Thermal stress in a uniformly cooling long ingot

When a solid cylinder cools through its side, its surface is colder than its interior. The outer layers would contract more than the core, but the two are joined, so the surface is stretched. For a long isotropic elastic cylinder of radius R, every point of which cools at the same rate C, the hoop and axial stresses at the surface are equal and, away from the ends, have the value

σ_θ(R) = σ_z(R) = αEC R² / [8(1 − ν)κ].

Here α is the linear thermal expansion coefficient, E Young's modulus, ν Poisson's ratio and κ the thermal diffusivity. Tensile stress is positive, and C > 0 means cooling.

Premises

1. The cylinder occupies 0 ≤ r ≤ R in cylindrical coordinates (r, θ, z). Its length is large compared with R.

2. The temperature T depends on r and on time t, and not on θ or z. At every point ∂T/∂t = −C, with C constant. There is no internal heat source, κ is constant, and heat exchange due to the strain rate is left out of the heat equation.

3. The solid is isotropic and linearly elastic, with small strains and constant α, E and ν, where α > 0, E > 0 and −1 < ν < 1/2. No plastic flow occurs. At a uniform reference temperature T₀ the body is free of stress.

4. Inertia and body forces are omitted. The side surface and the ends carry no load.

The temperature relative to the reference state is written ϑ = T − T₀. An unconstrained element has the thermal strain αϑ in every direction.

Step 1: the temperature profile

With T independent of θ and z, the heat equation is

∂T/∂t = (κ/r) ∂/∂r (r ∂T/∂r).

Setting the left side equal to −C and multiplying by r/κ gives

∂/∂r (r ∂T/∂r) = −Cr/κ.

One integration gives r ∂T/∂r = −Cr²/(2κ) + c₁. At r = 0 a nonzero c₁ would make the temperature gradient diverge as 1/r, which would represent a line source of heat on the axis. Hence c₁ = 0. A second integration, with the surface temperature denoted T_s(t), gives

T(r,t) = T_s(t) + C(R² − r²)/(4κ), with T_s(t) = T_s(0) − Ct.     (1)

The profile keeps its shape while the whole cylinder cools. The axis is hotter than the surface by

D = CR²/(4κ).     (2)

Step 2: the form of the displacement

The temperature field is unchanged by rotation about the axis, by translation along z, and by reflection in any plane that contains the axis or is perpendicular to it. We construct an elastic field with the same symmetries; the ends are treated in Step 6.

The reflections exclude the shear strains, and the remaining strains depend on r alone. Apart from a rigid motion, the displacement has a radial component u and an axial component w. The hoop strain u/r depends on r alone, so u = u(r). The vanishing shear strain ε_rz = (∂u/∂z + ∂w/∂r)/2 then requires ∂w/∂r = 0. The axial strain ∂w/∂z is therefore independent of r, and by translation symmetry it is also independent of z. Calling this constant ε₀, we have

ε_r = du/dr, ε_θ = u/r, ε_z = ε₀.     (3)

Plane cross-sections thus remain plane, while the cylinder is free to change its length through ε₀.

Step 3: equilibrium

With the Lamé constants

λ = Eν/[(1 + ν)(1 − 2ν)], μ = E/[2(1 + ν)],

Hooke's law including thermal strain is, for i = r, θ, z,

σ_i = λ(ε_r + ε_θ + ε_z) + 2με_i − (3λ + 2μ)αϑ.     (4)

The radial balance of forces is

dσ_r/dr + (σ_r − σ_θ)/r = 0.     (5)

Insert (3) and (4). The terms containing μ combine through

d²u/dr² + (1/r)du/dr − u/r² = d/dr (du/dr + u/r) = d/dr [(1/r) d(ru)/dr].

Because ε₀ is constant, it drops out of the derivative, and (5) becomes

(λ + 2μ) d/dr [(1/r) d(ru)/dr] = (3λ + 2μ)α dϑ/dr.

The definitions of λ and μ give

m ≡ (3λ + 2μ)/(λ + 2μ) = (1 + ν)/(1 − ν).

Integrating once, with the constant written as c₂, gives

(1/r) d(ru)/dr = mαϑ + c₂.

Multiplying by r and integrating from the axis, where ru = 0 for a finite displacement, gives

u(r) = mα r J(r) + Ar, where A = c₂/2 and J(r) = (1/r²) ∫₀^r ϑ(s) s ds.     (6)

Step 4: the stresses

From (6), the two transverse strains are

ε_θ = mαJ + A, ε_r = mα(ϑ − J) + A.

The second follows from ε_r + ε_θ = mαϑ + c₂. Now substitute in Hooke's law. In σ_r the coefficient of αϑ is (λ + 2μ)m − (3λ + 2μ) = 0. In σ_θ and σ_z it is λm − (3λ + 2μ) = −m(2μ) = −E/(1 − ν). With the abbreviation

M = αE/(1 − ν),

the stresses are

σ_r = B − MJ(r),
σ_θ = B + M[J(r) − ϑ(r)],
σ_z = G − Mϑ(r),     (7)

where the constants are

B = 2(λ + μ)A + λε₀, G = 2λA + (λ + 2μ)ε₀.     (8)

Two mechanical conditions fix them. The side surface is free, so σ_r(R) = 0 and B = MJ(R). No external axial force acts, so

2π ∫₀^R σ_z r dr = 0.

Using (7), this gives GR²/2 = MR²J(R), or G/2 = MJ(R).

Define the cross-sectional mean

ϑ̄ = (2/R²) ∫₀^R ϑ r dr,

so that J(R) = ϑ̄/2. Then B = Mϑ̄/2 and G = Mϑ̄. The determinant of the linear system (8) for A and ε₀ is 2μ(3λ + 2μ), which is positive under premise 3. Its unique solution is

ε₀ = αϑ̄, A = αϑ̄(1 − 3ν)/[2(1 − ν)].     (9)

At r = R, the first and second constants in (7) and the free-surface condition give

σ_r(R) = 0,
σ_θ(R) = σ_z(R) = M(ϑ̄ − ϑ_s) = αE(T̄ − T_s)/(1 − ν).     (10)

Here ϑ_s = T_s − T₀ and T̄ is the mean temperature over the cross-section. The reference temperature cancels: a uniform temperature change alters the size of the free cylinder without stressing it.

Equation (10) can also be read from the strains. By (6) and (9), the surface hoop strain is

u(R)/R = mαϑ̄/2 + A = αϑ̄,

the same as the axial strain ε₀. The surface is therefore strained by αϑ̄ in both tangential directions, whereas its free thermal strain would be αϑ_s. The elastic part is α(ϑ̄ − ϑ_s) in each direction. Since σ_r(R) = 0, Hooke's law for equal biaxial stress multiplies this strain by E/(1 − ν), which reproduces (10).

Step 5: inserting the cooling rate

The mean excess over the surface temperature follows from (1):

T̄ − T_s = (2/R²) ∫₀^R C(R² − r²)r/(4κ) dr
= [C/(2κR²)](R⁴/2 − R⁴/4)
= CR²/(8κ) = D/2.     (11)

Combining (10) and (11) gives the surface stress

S ≡ σ_θ(R) = σ_z(R) = αEC R²/[8(1 − ν)κ].     (12)

It is positive for C > 0, so cooling produces surface tension. Uniform heating corresponds to C < 0 and produces compression of the same form.

The complete stress field follows from the same parabola. Put ρ = r/R. Then ϑ = ϑ_s + D(1 − ρ²), and integration gives

J(r) = ϑ_s/2 + D(1/2 − ρ²/4).

Substitution in (7), with S = MD/2, yields

σ_r = −(S/2)(1 − ρ²),
σ_θ = −(S/2)(1 − 3ρ²),
σ_z = −S(1 − 2ρ²).     (13)

On the axis all three normal stresses are compressive: σ_r = σ_θ = −S/2 and σ_z = −S. The hoop stress changes sign at r = R/√3 and the axial stress at r = R/√2. The axial force integral vanishes because ∫₀¹(1 − 2ρ²)ρ dρ = 0.

Which parts of the cross-section are in tension during cooling, and which in compression? The three normal stresses of (13), divided by S for C > 0, are plotted against ρ. The hoop and axial stresses rise from compression on the axis to the common tension S at the surface, with the hoop stress changing sign nearer the axis, while the radial stress is compressive throughout the interior and vanishes at the surface.

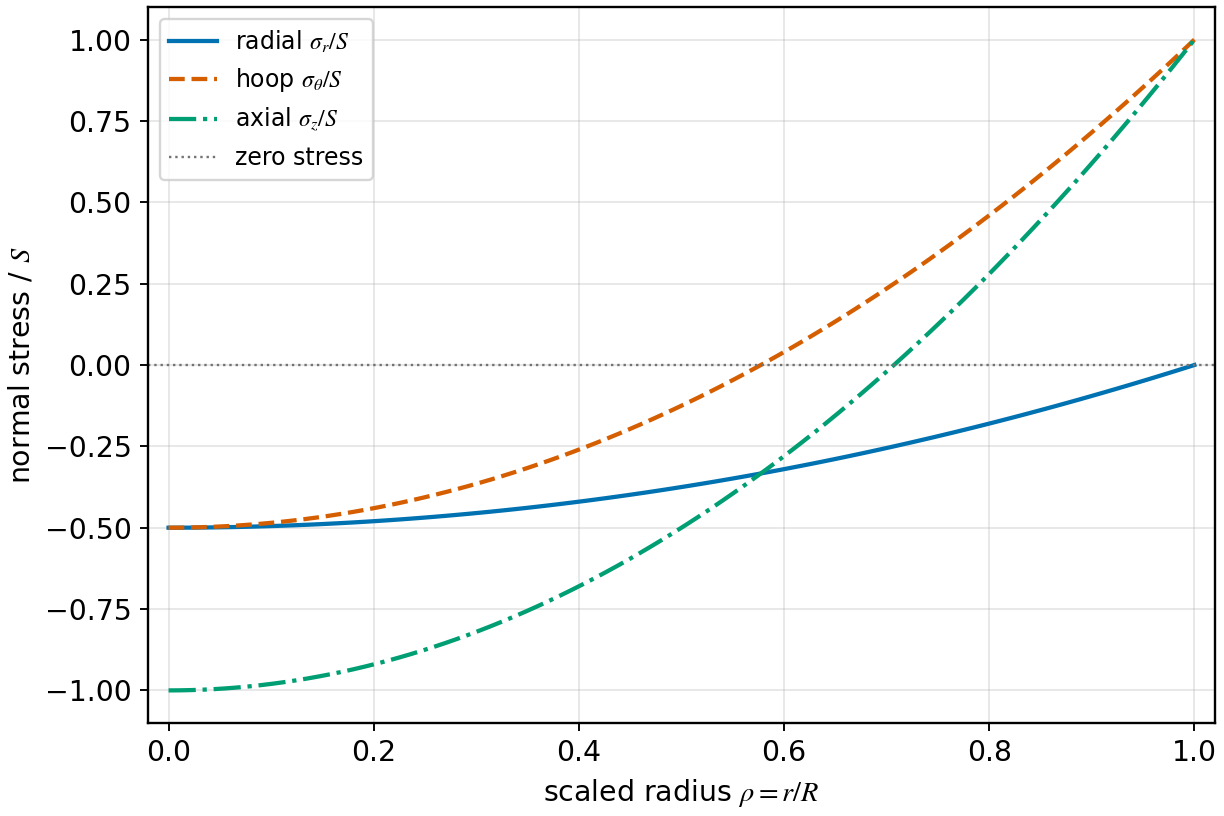

For dislocation glide, the differences of the principal stresses matter, since a hydrostatic stress has no shear component on any plane. From (13),

σ_θ − σ_r = Sρ²,
σ_z − σ_r = (S/2)(3ρ² − 1),
σ_θ − σ_z = (S/2)(1 − ρ²).

For C > 0 and 0 ≤ ρ ≤ 1, none of these differences exceeds S in magnitude. The value S is reached at ρ = 1. The maximum shear stress in sections far from the ends is half the largest principal-stress difference, hence

τ_max = S/2, at the surface.     (14)

The shear stress resolved on any slip system in these sections cannot exceed τ_max.

Step 6: the free ends

The field (13) satisfies equilibrium and the condition on the side surface. On a flat end it would require the normal traction distribution σ_z(r), whereas a free end has zero traction at each point. The actual field is obtained by adding the elastic field produced by the opposite traction, −σ_z(r), on each end.

This added traction has zero resultant force by the condition used for G. Its resultant moment is zero by axial symmetry. Saint-Venant's principle for a long elastic cylinder then states that the added stress decays with distance from the loaded end. Equations (12) and (13) consequently describe sections whose distances from both ends are large compared with R.

Numerical illustration: a 300 mm class ingot

Consider a hot model silicon ingot after growth, with diameter 300 mm and uniform cooling rate 2 K/min. Its radius is R = 150 mm, and C = 0.0333 K/s. The constant material parameters are assumed: α = 4 × 10⁻⁶ K⁻¹, E = 150 GPa, ν = 0.25 and κ = 0.1 cm²/s. The ingot is treated as isotropic and elastic, with the uniform cooling and stress-free reference state stated above.

Equation (2) gives an axis-to-surface temperature difference

D = CR²/(4κ) = 18.8 K.

By (11), the mean temperature exceeds the surface temperature by half this amount, 9.38 K. The surface stress is then

S = αE(T̄ − T_s)/(1 − ν) = 7.50 MPa.

This is the tension in both the hoop and the axial direction away from the ends. On the axis, the axial stress is 7.50 MPa in compression. The axial stress changes sign at r = R/√2 = 106 mm, and the maximum shear stress away from the ends, reached at the surface, is S/2 = 3.75 MPa. These values belong to the model ingot with the assumed parameters.